# First-moment theorem for a dopant-induced interface dipole

Ionised phosphorus donors in germanium, confined to a thin layer next to a nickel germanide contact and balanced by charge on the contact's surface, lower the conduction-band edge just beyond the layer by

$$
\Delta=\frac{q^2}{\varepsilon}\int_0^w x\,N(x)\,dx .
$$

The first moment of the donor profile thus sets the lowering. Two derivations follow. The first integrates Gauss's law through a continuous profile. The second adds the Coulomb potentials of individual donors and their images.

## Conventions and premises

- The germanide fills $x<0$ and is treated as an ideal conductor with a flat surface at $x=0$. Germanium fills $x>0$.
- $q>0$ is the elementary charge. $\varepsilon=\varepsilon_r\varepsilon_0$ is the absolute static permittivity of germanium, taken as uniform.
- $N(x)$ is the number of ionised donors per volume. It vanishes for $x>w$. Each donor carries the charge $+q$.
- The dose is $N_s=\int_0^w N\,dx$, a number per area. The first moment is $M_1=\int_0^w xN\,dx$, a number per length.
- $\phi(x)$ is the electrostatic potential due to the donors and the charge they induce on the conductor, with $\phi(0)=0$.
- $U(x)$ is the conduction-band edge measured from the Fermi level of the metal. Its value at the interface, $U(0^+)=\Phi_0$, is pinned: adding the donors leaves it unchanged.

An electron has charge $-q$, so a positive potential lowers its energy. With no other charge in the germanium,

$$
U(x)=\Phi_0-q\phi(x).
$$

The lowering is defined as $\Delta=\Phi_0-U(w)=q\phi(w)$. If other charges are present and held fixed, the linearity of electrostatics adds their potential to $\phi$, and the donors still shift the band edge at $w$ by $-\Delta$.

## Route 1: Gauss's law and an exchange of integrals

**Step 1: the field.** Let the donor charge be laterally uniform and let the metal surface carry the balancing charge $-qN_s$ per area. Let $E$ be the field component along $+x$. Take a Gaussian box with one face inside the metal, where the field is zero, and the other at depth $x$. The charge inside, per area, is

$$
-qN_s+q\int_0^x N(s)\,ds=-q\int_x^w N(s)\,ds .
$$

Gauss's law equates this to $\varepsilon E(x)$, so

$$
E(x)=-\frac{q}{\varepsilon}\int_x^w N(s)\,ds .
$$

The field points towards the metal inside the layer and is zero for $x\ge w$. The potential is therefore constant beyond the donors.

**Step 2: the potential.** From $E=-d\phi/dx$ and $\phi(0)=0$,

$$
\phi(w)=-\int_0^w E(x)\,dx
=\frac{q}{\varepsilon}\int_0^w dx\int_x^w N(s)\,ds .
$$

**Step 3: the exchange.** The double integral covers the triangle $0\le x\le s\le w$. Integrating over $x$ first, at fixed $s$, gives

$$
\phi(w)=\frac{q}{\varepsilon}\int_0^w N(s)\left(\int_0^s dx\right)ds
=\frac{q}{\varepsilon}\int_0^w s\,N(s)\,ds .
$$

Multiplication by $q$ gives the theorem:

$$
\boxed{\;\Delta=\frac{q^2M_1}{\varepsilon}\;}
$$

**Inside the layer.** Stopping the integration at a general depth $x$ gives

$$
\phi(x)=\frac{q}{\varepsilon}\left[\int_0^x sN(s)\,ds+x\int_x^w N(s)\,ds\right]
=\frac{q}{\varepsilon}\int_0^w \min(x,s)\,N(s)\,ds .
$$

A donor at depth $s$ thus raises the potential in proportion to $x$ up to its own depth, and by a constant amount beyond it. Since $dU/dx=qE\le 0$, the band edge falls from $\Phi_0$ at the interface to $\Phi_0-\Delta$ at $w$. The theorem gives the height of the band edge beyond the layer, while the edge at the interface keeps the height $\Phi_0$.

## Route 2: point donors and their images

**Step 1: one donor.** Place a point charge $+q$ at depth $s$, and let $r$ be the lateral distance from it. The potential must vanish on the conductor and far away in the germanium. An image charge $-q$ at $x=-s$, with permittivity $\varepsilon$ used throughout, meets both conditions:

$$
\phi_1(r,x;s)=\frac{q}{4\pi\varepsilon}\left[
\frac{1}{\sqrt{r^2+(x-s)^2}}-\frac{1}{\sqrt{r^2+(x+s)^2}}\right],\qquad x\ge 0 .
$$

By the uniqueness theorem of electrostatics this is the potential in the germanium.

**Step 2: the balancing charge.** The surface charge density on the conductor is $\varepsilon$ times the field component along $+x$ at $x=0^+$:

$$
\sigma_1(r)=-\varepsilon\left.\frac{\partial\phi_1}{\partial x}\right|_{x=0}
=-\frac{q\,s}{2\pi\,(r^2+s^2)^{3/2}} .
$$

Its integral over the plane is

$$
\int_0^\infty\sigma_1\,2\pi r\,dr
=-qs\left[-\frac{1}{\sqrt{r^2+s^2}}\right]_0^\infty=-q .
$$

The conductor balances each donor in full. Here neutrality is a result, whereas Route 1 took it as a premise.

**Step 3: the integral over a plane.** At fixed depth $x$,

$$
\int_0^\infty\phi_1\,2\pi r\,dr
=\frac{q}{2\varepsilon}\left[\sqrt{r^2+(x-s)^2}-\sqrt{r^2+(x+s)^2}\right]_0^\infty .
$$

The difference of the roots tends to zero as $r\to\infty$. The lower limit leaves

$$
\int_0^\infty\phi_1\,2\pi r\,dr
=\frac{q}{2\varepsilon}\bigl(x+s-|x-s|\bigr)
=\frac{q}{\varepsilon}\min(x,s).
$$

**Step 4: many donors.** Put donors at depths $s_i$ into a lateral cell of area $A$, at any lateral positions, and repeat the cell periodically over the interface. The potential of one donor and its image falls as $r^{-3}$ at large $r$, so the sum over all repeats converges. Averaging that sum over one cell is the same as integrating the potential of each donor in the cell over the whole plane and dividing by $A$. Hence the lateral mean is

$$
\langle\phi\rangle(x)=\frac{q}{\varepsilon A}\sum_i\min(x,s_i).
$$

For a plane beyond every donor, $\min(x,s_i)=s_i$, and

$$
q\langle\phi\rangle=\frac{q^2}{\varepsilon}\,\frac{1}{A}\sum_i s_i=\frac{q^2M_1}{\varepsilon}.
$$

The sum of depths per area is the first moment of the discrete profile. This is the theorem again, now for the lateral mean of the band edge.

## What each route assumes

Both routes use an ideal conductor with a flat surface, a linear static dielectric, a pinned $\Phi_0$, and donors that all carry $+q$. They differ as follows.

| | Route 1 | Route 2 |
|---|---|---|
| Donors | continuous, laterally uniform density | point charges at any lateral positions |
| Starting law | Gauss's law in one dimension | Coulomb's law with an image charge |
| Balancing charge | premise | derived from the boundary conditions |
| Permittivity | uniform here, may depend on depth | uniform throughout the germanium |
| Meaning of $\Delta$ | lowering at each point beyond the layer | lowering of the lateral mean |

**Permittivity that depends on depth.** In Route 1, Gauss's law fixes $\varepsilon(x)E(x)$. Repeating the exchange of integrals gives

$$
\Delta=q^2\int_0^w N(s)\left[\int_0^s\frac{dx}{\varepsilon(x)}\right]ds .
$$

As an example, insert a charge-free layer of thickness $t$ and permittivity $\varepsilon_i$ between metal and germanium. Let $y$ be the depth measured from the germanium surface, and hold the band offsets fixed. The electrostatic lowering is then

$$
\Delta=q^2\left[\frac{N_st}{\varepsilon_i}+\frac{1}{\varepsilon}\int yN(y)\,dy\right].
$$

**Lateral spread.** Route 2 also gives the variation about the mean. Let a sheet of donors lie at depth $d$, with lateral positions drawn independently and uniformly over a large disc of area $A$. The potential at a point above the disc's centre, at depth $x>d$, is a sum of $N_sA$ independent terms. Its variance is

$$
N_s\int_A\phi_1^2\,dA-\frac{N_s}{A}\left(\int_A\phi_1\,dA\right)^2 .
$$

Both integrals converge as $A\to\infty$, so the second term vanishes. With $a=x-d$ and $b=x+d$, the first term needs

$$
\int_0^\infty r\left[\frac{1}{\sqrt{r^2+a^2}}-\frac{1}{\sqrt{r^2+b^2}}\right]^2dr
=\ln\frac{(a+b)^2}{4ab}=\ln\frac{x^2}{x^2-d^2}.
$$

To obtain it, set $v=r^2$. An antiderivative in $v$ is

$$
\tfrac12\ln(v+a^2)+\tfrac12\ln(v+b^2)-2\ln\!\left(\sqrt{v+a^2}+\sqrt{v+b^2}\right).
$$

It tends to $-2\ln 2$ at large $v$ and equals $\ln(ab)-2\ln(a+b)$ at $v=0$. The standard deviation of the band edge is therefore

$$
\sigma_U=\frac{q^2}{\varepsilon}\sqrt{\frac{N_s}{8\pi}\ln\frac{x^2}{x^2-d^2}} .
$$

The mean lowering is constant for $x>d$, while the spread decreases with $x$ and diverges as $x\to d$.

## Sheet, box and wedge

Define the centroid $\bar x=M_1/N_s$. The theorem becomes

$$
\Delta=\frac{q^2N_s\bar x}{\varepsilon}.
$$

A sheet at depth $d$ has $\bar x=d$, so $\Delta=q^2N_sd/\varepsilon$. Profiles with the same dose and centroid give the same lowering. A donor at $x=0$ contributes nothing.

For germanium take $\varepsilon_r=$ 16.2 at 300 K (compiled value, Ioffe Institute). Then $q^2/\varepsilon=$ 1.12 eV nm.

The model contact has an assumed dose $N_s=$ 2 × 10¹³ cm$^{-2}$, an assumed layer width $w=$ 3 nm and an assumed pinned barrier $\Phi_0=$ 0.5 eV. Three profiles share this dose:

- a sheet at $d=w/3$;
- a wedge $N=(2N_s/w)(1-x/w)$, for which $M_1=N_sw/3$;
- a box $N=N_s/w$, for which $M_1=N_sw/2$.

| Profile | $\bar x$ (nm) | $\Delta$ (eV) | $\Phi_0-\Delta$ (eV) |
|---|---|---|---|
| Sheet | 1 | 0.223 | 0.277 |
| Wedge | 1 | 0.223 | 0.277 |
| Box | 1.50 | 0.335 | 0.165 |

In all three cases $\Delta<\Phi_0$, so the donor potential leaves the band edge above the metal's Fermi level. These lowerings belong to the model, since they rest on the assumed dose and width.

The band edges of the sheet and the wedge follow different paths through the layer but reach the same height at $x=w$, while that of the box ends lower. The curves show $U(x)$ for the three profiles without background doping, all with $N_s=$ 2 × 10¹³ cm$^{-2}$, $w=$ 3 nm, $\Phi_0=$ 0.5 eV and $\varepsilon_r=$ 16.2.

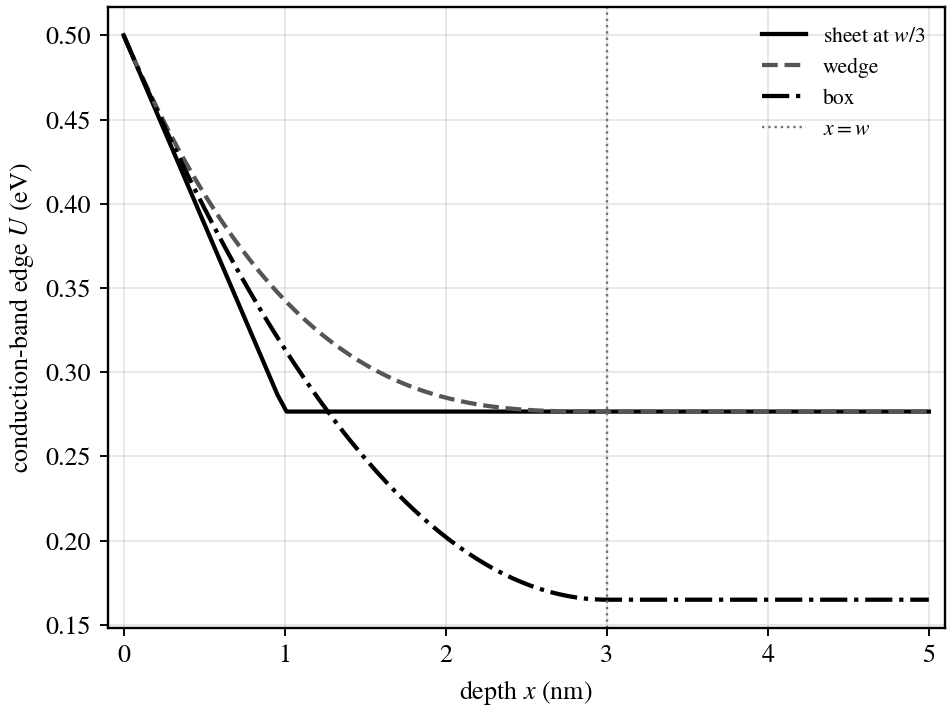

For the sheet with random lateral positions, the standard deviation is $\sigma_U=$ 0.0342 eV at $x=w$ and 0.0167 eV at $x=2w$.

## Adding a depletion region

Now add a uniform background of ionised donors $N_B$, depleted from $x=0$ to $x=W$, with $W>w$. At zero bias, let the germanium beyond $W$ be neutral, with its conduction-band edge at height $\zeta$ above the common Fermi level. All the charge in $0<x<W$ is balanced on the metal, so the theorem applies to the sum $N+N_B$:

$$
\Phi_0-\zeta=\Delta+\frac{q^2N_BW^2}{2\varepsilon},
\qquad
W=\sqrt{\frac{2\varepsilon(\Phi_0-\Delta-\zeta)}{q^2N_B}} .
$$

For $w\le x\le W$ the field comes from the background donors between $x$ and $W$, and integration from $W$ inwards gives

$$
U(x)=\zeta+\frac{q^2N_B(W-x)^2}{2\varepsilon}
=\Phi_0-\Delta-\frac{q^2N_B}{\varepsilon}\left(Wx-\frac{x^2}{2}\right).
$$

Extrapolated to $x=0$, this outer parabola has the height $\Phi_0-\Delta$. The dipole therefore enters the depletion width as a barrier reduced by $\Delta$.

Let $W_0$ be the width without the phosphorus layer. The band edge at the fixed depth $w$ then drops by

$$
\Delta-\frac{q^2N_Bw\,(W_0-W)}{\varepsilon}.
$$

This is less than $\Delta$, because the background charge has changed: the depletion region has become narrower.

With an assumed $N_B=$ 10¹⁷ cm$^{-3}$ and an assumed $\zeta=$ 0.1 eV, the sheet profile reduces the depletion width from 84.6 nm to 56.2 nm. The band edge at $w$ drops by 0.214 eV, compared with $\Delta=$ 0.223 eV.

## Practice

**1. A rising wedge.** Let $N=2N_sx/w^2$ in the layer, with the dose and width of the model contact. Find $\Delta$.

*Solution.* The first moment is $M_1=(2N_s/w^2)\int_0^w x^2dx=2N_sw/3$. The lowering is 0.447 eV. This is twice that of the falling wedge, because the centroid is twice as deep.

**2. Dose for a target barrier.** For the falling wedge of the same width, find the dose that gives $\Phi_0-\Delta=$ 0.2 eV without background doping.

*Solution.* Since $\bar x=w/3$,

$$
N_s=\frac{3\varepsilon(\Phi_0-U_t)}{q^2w},
$$

where $U_t$ is the target height. The model requires 2.69 × 10¹³ cm$^{-2}$.